The dislocation floor in thick GaN when lines can leave through the side wall

Short version

Opposite-sign threading dislocations annihilate in pairs, so their density difference stays fixed and becomes a floor for the total density. This needs a closed account: no net Burgers vector may cross the edge of the counted area. If the lines fan outwards, the floor sinks with thickness. In the model crystal below, the total density at 1 mm is 0.99 percent lower than the closed account gives.

Conventions and premises

- h is the thickness grown since the start of counting. Each line is followed in the growth direction.
- There are two species, with Burgers vectors +b and −b. Their densities ρ₊ and ρ₋ count crossings per unit area of the growth plane.
- S = ρ₊ + ρ₋ is the total and B = ρ₊ − ρ₋ the imbalance. Plus names the majority, so B > 0. A subscript 0 marks values at h = 0.
- The relative imbalance is ε = B₀/S₀.
- Densities are laterally uniform at h = 0. Pairs annihilate at the rate Cρ₊ρ₋ per unit area and unit thickness, with a constant C that has the dimension of length. No new lines form.

The result with a closed account

Let annihilation be the sole cause of change in the two densities. Each annihilation removes one line of each sign:

dρ₊/dh = dρ₋/dh = −Cρ₊ρ₋

Subtracting the two equations gives dB/dh = 0. Adding them, and using 4ρ₊ρ₋ = S² − B², gives

dS/dh = −(C/2)(S² − B²)

The solution is

S = B coth(CBh/2 + θ), with tanh θ = ε.

The minority-to-majority ratio q = ρ₋/ρ₊ follows from d(ln q)/dh = −C(ρ₊ − ρ₋) = −CB, so q = q₀ exp(−CBh). As h grows, q goes to zero and S goes to B.

Where the assumption enters

It enters at dB/dh = 0. Annihilation cannot change B, because it takes equally from both species. Sideways motion can: a line that leaves through the side wall takes its Burgers vector with it. The step therefore assumes that no net Burgers vector crosses the edge of the counted area.

Dropping the assumption

Take a cylindrical crystal of constant radius R. Let every line, whatever its sign, lean outwards in proportion to its distance r from the axis:

dr/dh = gr

At the rim the slope is s = gR. Lines that reach the side wall leave, and none enter. C keeps its value.

The balance of lines in a thin ring contains the divergence of the sideways flow, (1/r) d(r · gr · ρ)/dr. For uniform ρ this is 2gρ. It does not depend on r, so a uniform density stays uniform. Both species now obey

dρ±/dh = −kρ± − Cρ₊ρ₋, with k = 2g = 2s/R.

The difference of the two equations is dB/dh = −kB, so

B = B₀ exp(−kh)

The floor has become a slope.

Solving the open account

Write ρ± = exp(−kh) u±. The loss term cancels, leaving

du±/dh = −C exp(−kh) u₊u₋

Now define an effective thickness τ by dτ/dh = exp(−kh) and τ(0) = 0:

τ = (1 − exp(−kh))/k

In terms of τ the equations for u± are those of the closed account. Hence

S = exp(−kh) B₀ coth(CB₀τ/2 + θ)

q = q₀ exp(−CB₀τ)

Fanning out does two things. The prefactor dilutes the lines. The replacement of h by the smaller τ slows annihilation, because diluted lines meet less often.

The first correction

For small kh, τ = h − kh²/2 to first order in k. Put this into ln S and use d(ln coth y)/dy = −2/sinh(2y). With x = CB₀h/2, the relative change of the total density is

δS/S = −kh [1 − x/sinh(2x + 2θ)]

The first term in the bracket is the dilution. The second is the annihilation that no longer takes place. Since sinh(2x + 2θ) > 2x, the second term is less than 1/2, and the bracket lies between 1/2 and 1.

Two regimes follow:

- Before the floor, for θ ≪ x ≪ 1, the bracket tends to 1/2. Half of the dilution is offset by missing annihilation.
- At the floor, for x ≫ 1, the bracket tends to 1. There are hardly any pairs left whose annihilation could be missed, so δS/S tends to −kh = −2sh/R.

The minority ratio changes differently. To first order,

δ(ln q) = +CB₀kh²/2 = kh · x

For x > 1 this exceeds kh, so the minority ratio is then more sensitive to fanning than the total density is.

Size in thick GaN

The model GaN crystal starts with S₀ = 10⁹ cm⁻² and ε = 1 percent. The imbalance is therefore B₀ = 1.00 × 10⁷ cm⁻². The crystal radius is set to R = 10 mm. Two parameters are assumed: C = 100 nm and a rim slope s = 0.05. They give

1/(CB₀) = 0.100 mm

k = 0.0100 mm⁻¹

The first length sets the approach to the floor, and k sets the sinking of the floor. The table lists the total density of the closed account and the percentage by which fanning lowers it, first from the first-order formula and then from the full solution.

h (mm) | closed-account S (cm⁻²) | first order (%) | full solution (%)
0.05 | 3.93 × 10⁷ | 0.027 | 0.027
0.2 | 1.31 × 10⁷ | 0.146 | 0.146
1 | 1.00 × 10⁷ | 1.000 | 0.995

At 1 mm the closed account leaves S only 0.0089 percent above B₀. The correction is larger than this remaining excess, so the total density lies below the supposed floor.

The crossing S = B₀ can be located. Because S = B(1 + q)/(1 − q), it requires exp(kh) = (1 + q)/(1 − q), or

q = tanh(kh/2)

With the full expression for q, the crossing falls at h = 0.583 mm. It happens once, since both terms in dS/dh are negative.

The total density in units of the initial imbalance, S/B₀, is plotted against h for the closed account and for the fanning crystal, with S₀ = 10⁹ cm⁻², ε = 1 percent, R = 10 mm, C = 100 nm and s = 0.05 held fixed. The closed-account curve levels off at 1, while the curve with fanning crosses that level and then follows the sinking bound exp(−kh).

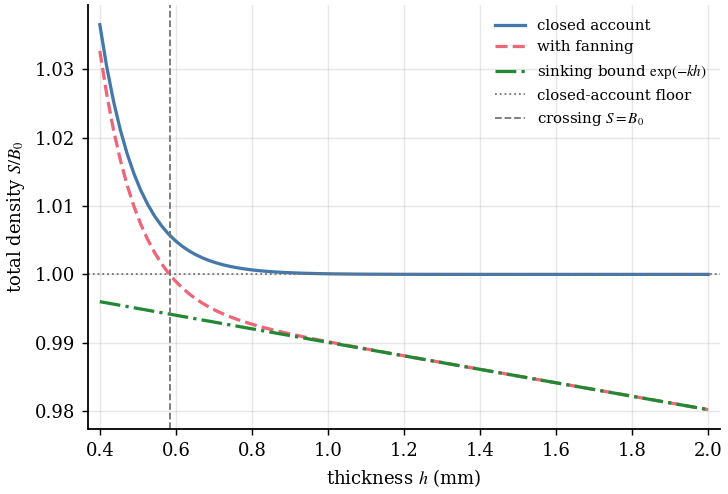

The minority ratio at 1 mm is 5.11 percent higher than in the closed account. This relative change is larger than that of the total density, as the factor x requires.

What to take from this

Within this model, B₀ is a lower bound on S when the account is closed. With outward fanning, the bound at thickness h is B₀ exp(−kh). To judge whether the difference matters, compare 2sh/R with the precision wanted for the floor. The percentages above belong to the assumed C and s; at the floor the correction depends on s, h and R, while C sets how soon the floor is reached.